Dear colleague,

The rule that a toroidal moment adds a term $\mathbf T\cdot\mathbf k$ to the band energy assumes a wave vector small against the inverse lattice constant. For your comparison of $E(\mathbf k)$ with $E(-\mathbf k)$ in Mn$_2$Au or CuMnAs, I derive the first correction to this rule and evaluate it for a model antiferromagnet. The numbers are the model's, not those of either compound.

\paragraph{Where the assumption enters.}
For moments $\mathbf m_i$ at positions $\mathbf r_i$ in a cell, the toroidal moment is
\begin{equation}
\mathbf T=\frac12\sum_i \mathbf r_i\times\mathbf m_i .
\end{equation}
Position is a time-even polar vector and a moment is a time-odd axial vector, so $\mathbf T$ is a time-odd polar vector. Its symmetry is $\infty/m'mm$, the prime marking combination with time reversal. The 31 magnetic point groups that allow it are the crystallographic subgroups of this group. The wave vector transforms in the same way. So does $\epsilon_{ijl}\alpha_{jl}$, formed from the magnetoelectric tensor in $P_j=\alpha_{jl}H_l$, which permits a polarization $\mathbf P\propto\mathbf T\times\mathbf H$ in a magnetic field $\mathbf H$.

In a compensated magnet $\mathbf T$ is independent of the origin, but replacing one moment by its image a lattice vector $\mathbf R$ away shifts it by $\mathbf R\times\mathbf m_i/2$. The moment per cell is therefore multivalued; what is defined is its change along a continuous displacement of the sites at fixed moments.

For a band analytic at $\mathbf k=0$, the asymmetry is a series of odd powers,
\begin{equation}
A(\mathbf k)=E(\mathbf k)-E(-\mathbf k)=b_ik_i+C_{ijl}k_ik_jk_l+\dots ,
\label{eq:series}
\end{equation}
with repeated indices summed. Each order is separately invariant under the magnetic point group. Hence $\mathbf b$ is an invariant time-odd polar vector and vanishes outside the 31 groups. Take a crystal with paramagnetic point group $4/mmm$, and let $\mathbf T$ and $\mathbf k$ lie in the basal plane. The fourfold axis and the vertical mirrors then leave $\mathbf T\cdot\mathbf k$ as the single invariant bilinear in the two vectors.

The assumption enters when we cut Eq.~(\ref{eq:series}) after its first term. Without that cut, the list of 31 groups no longer decides whether $A$ vanishes: the group $222$ forbids $\mathbf T$ but leaves $k_xk_yk_z$ unchanged. In our tetragonal case the four cubic monomials in $k_x$ and $k_y$ form two copies of the in-plane vector representation. There are thus two cubic invariants linear in $\mathbf T$, namely $k^2\,\mathbf T\cdot\mathbf k$ and $T_xk_x^3+T_yk_y^3$. A Hamiltonian fixes their coefficients.

\paragraph{The model.}
Take a buckled square layer of lattice constant $a$, with sites at $(0,0,d/2)$ and $(a/2,a/2,-d/2)$. They carry rigid moments $+\mu\mathbf n$ and $-\mu\mathbf n$, where $\mathbf n$ is an in-plane unit vector. Inversion exchanges the sites and time reversal reverses the moments, so their product is a symmetry. From here on $\mathbf T$ means the change on buckling the flat layer, $d=0$, at fixed moments:
\begin{equation}
\mathbf T=\frac{\mu d}{2}\,\mathbf u,\qquad
\mathbf u=\hat{\mathbf z}\times\mathbf n=(\cos\varphi,\sin\varphi,0).
\end{equation}

Let the electrons be independent, with one orbital per site. Write $\mathbf q=a\mathbf k$ and $\mathbf s=(\sin q_x,\sin q_y,0)$, and let the Pauli matrices $\tau$ and $\sigma$ act on site and spin:
\begin{equation}
\begin{aligned}
\mathcal H&=E_0(\mathbf q)+f\,\tau_x+\tau_z\,\boldsymbol\sigma\cdot\left(J\mathbf n+\lambda\,\mathbf s\times\hat{\mathbf z}\right),\\
f&=-w\cos\frac{q_x}{2}\cos\frac{q_y}{2}.
\end{aligned}
\end{equation}
Here $E_0$, even in $\mathbf q$, describes hopping within a sublattice, and $w/4$ is the hopping between sublattices. The exchange energy $J$ and the Rashba spin--orbit coupling $\lambda$ act with opposite signs on the two sites. I take $w$, $J$ and $\lambda$ positive.

Because $\tau_x$ and $\tau_z$ anticommute, the square of the traceless matrix $\mathcal H-E_0$ is a multiple of the unit matrix. Using $\mathbf n\cdot(\mathbf s\times\hat{\mathbf z})=\mathbf u\cdot\mathbf s$, we obtain two doubly degenerate bands,
\begin{equation}
E_\pm=E_0\pm\sqrt{S+B},\qquad
S=f^2+J^2+\lambda^2s^2,\qquad
B=2J\lambda\,\mathbf u\cdot\mathbf s .
\end{equation}
Since $S$ is even in $\mathbf q$ and $B$ is odd, the upper band has the asymmetry
\begin{equation}
A=\sqrt{S+B}-\sqrt{S-B},
\label{eq:closed}
\end{equation}
and the lower band has its negative.

\paragraph{The first correction.}
Put $D^2=w^2+J^2$, so that the bands are $2D$ apart at $\mathbf q=0$. For small $q$,
\begin{equation}
\begin{aligned}
A&=\frac{B}{S^{1/2}}+\frac{B^3}{8S^{5/2}}+O(q^5),\\
S&=D^2-\left(\frac{w^2}{4}-\lambda^2\right)q^2+O(q^4),\\
\mathbf u\cdot\mathbf s&=\mathbf u\cdot\mathbf q-\frac{u_xq_x^3+u_yq_y^3}{6}+O(q^5).
\end{aligned}
\end{equation}
Collecting powers, with $A_0=2J\lambda/D$, gives
\begin{equation}
\begin{aligned}
\frac{A}{A_0}={}&\mathbf u\cdot\mathbf q
+\frac{w^2-4\lambda^2}{8D^2}\,q^2\,\mathbf u\cdot\mathbf q
-\frac{u_xq_x^3+u_yq_y^3}{6}\\
&+\frac{J^2\lambda^2}{2D^4}\,(\mathbf u\cdot\mathbf q)^3+O(q^5).
\end{aligned}
\label{eq:cubic}
\end{equation}
The first term is the $\mathbf T\cdot\mathbf k$ rule. The next two are the invariants found above, and the last is of third order in $\mathbf u$.

Let $\mathbf q$ make an angle $\theta$ with the $x$ axis. Then
\begin{equation}
u_xq_x^3+u_yq_y^3=\frac{q^3}{4}\left[3\cos(\theta-\varphi)+\cos(3\theta+\varphi)\right].
\end{equation}
Along $\mathbf T$, where $\theta=\varphi$, Eq.~(\ref{eq:cubic}) becomes
\begin{equation}
\begin{aligned}
A_\parallel&=A_0\,q\,(1+cq^2)+O(q^5),\\
c&=\frac{w^2}{8D^2}\left(1-\frac{4\lambda^2}{D^2}\right)-\frac{3+\cos4\varphi}{24}.
\end{aligned}
\label{eq:parallel}
\end{equation}
For $2\lambda\le D$ the first term of $c$ lies between $0$ and $1/8$. With $\mathbf T$ along a crystal axis this gives $-1/6\le c\le-1/24$. Weak spin--orbit coupling thus reduces the asymmetry itself but does not remove the relative correction $cq^2$.

Perpendicular to $\mathbf T$, at $\theta=\varphi+\pi/2$, the linear rule gives zero, whereas Eq.~(\ref{eq:cubic}) gives
\begin{equation}
A_\perp=-\frac{A_0\,q^3}{24}\sin4\varphi+O(q^5).
\label{eq:perp}
\end{equation}
At $\theta=\varphi+\pi/2+\delta$ with small $\delta$, the linear term adds $-A_0q\delta$. The direction of zero asymmetry is therefore turned by
\begin{equation}
\delta=-\frac{q^2}{24}\sin4\varphi+O(q^4).
\label{eq:node}
\end{equation}
No energy appears here, because Eq.~(\ref{eq:closed}) vanishes where $\mathbf u\cdot\mathbf s=0$. If $\mathbf T$ lies along an axis or a diagonal, the vertical plane containing it is a mirror of the magnetic layer. That mirror reverses a perpendicular $\mathbf k$, so $A_\perp$ then vanishes at every order.

\paragraph{How large it is.}
I assume $a$ = 0.4 nm, $w$ = 1 eV, $J$ = 1 eV and $\lambda$ = 0.1 eV. Then $A_0$ = 141 meV, and $c$ is −0.105 for $\mathbf T$ along an axis and −0.0221 for $\mathbf T$ along a diagonal. With $\mathbf T$ and $\mathbf k$ both along $x$, the asymmetries in meV are:

\begin{center}
\begin{tabular}{cccccc}
$q$ & $k$ (nm$^{-1}$) & linear rule & Eq.~(\ref{eq:parallel}) & Eq.~(\ref{eq:closed}) & $cq^2$ (\%)\\
\hline
0.5 & 1.25 & 70.7 & 68.8 & 68.8 & -2.6\\
1.0 & 2.50 & 141.4 & 126.5 & 126.4 & -10.5\\
1.5 & 3.75 & 212.1 & 161.8 & 160.8 & -23.7
\end{tabular}
\end{center}

In all three rows the cubic formula lies within one per cent of the closed form. The cubic term reaches a tenth of the linear one at $k$ = 2.43 nm$^{-1}$, which is 31\% of the way to the zone boundary.

The asymmetry falls ever further below the linear rule, passes through a maximum and returns to zero at the zone boundary, $q=\pi$. The cubic formula follows it over the maximum and departs visibly only in the outer part of the zone. The curves are for $\mathbf T$ and $\mathbf k$ along $x$, with $w$ = 1 eV, $J$ = 1 eV and $\lambda$ = 0.1 eV, and the vertical line marks $q$ = 0.974, where the cubic term is a tenth of the linear one.

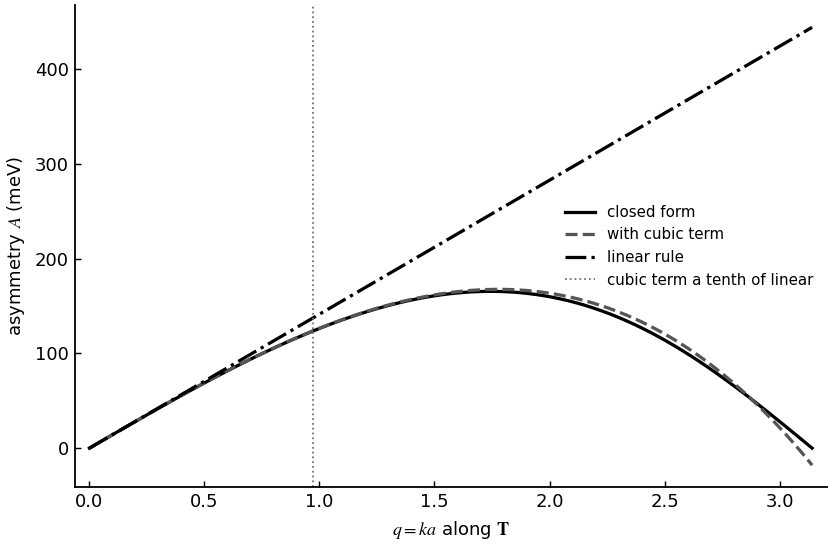

The transverse term has its largest magnitude at $\varphi=\pi/8$. There, at $q$ = 1.0, Eq.~(\ref{eq:perp}) gives −5.89 meV, against −5.94 meV from the closed form. The direction of zero asymmetry turns by −2.39 degrees according to Eq.~(\ref{eq:node}), and by −2.56 degrees according to the closed form. If you took $\mathbf T$ to be perpendicular to that direction, you would misplace it by this angle.

Reversing the moments changes the sign of $B$ and leaves $S$ alone. It therefore reverses the linear and cubic terms together and cannot separate them. Two wave vectors along $\mathbf T$ do separate them, since Eq.~(\ref{eq:parallel}) implies
\begin{equation}
A_0=\frac{8A_\parallel(q)-A_\parallel(2q)}{6q}+O(q^4).
\label{eq:two}
\end{equation}
Treat the unrounded closed-form values behind the table as your readings. Dividing the second by its $q$, as the linear rule prescribes, underestimates $A_0$ by 10.6\%. Inserting the first two in Eq.~(\ref{eq:two}) recovers $A_0$ with an error of 0.023\%.

With best regards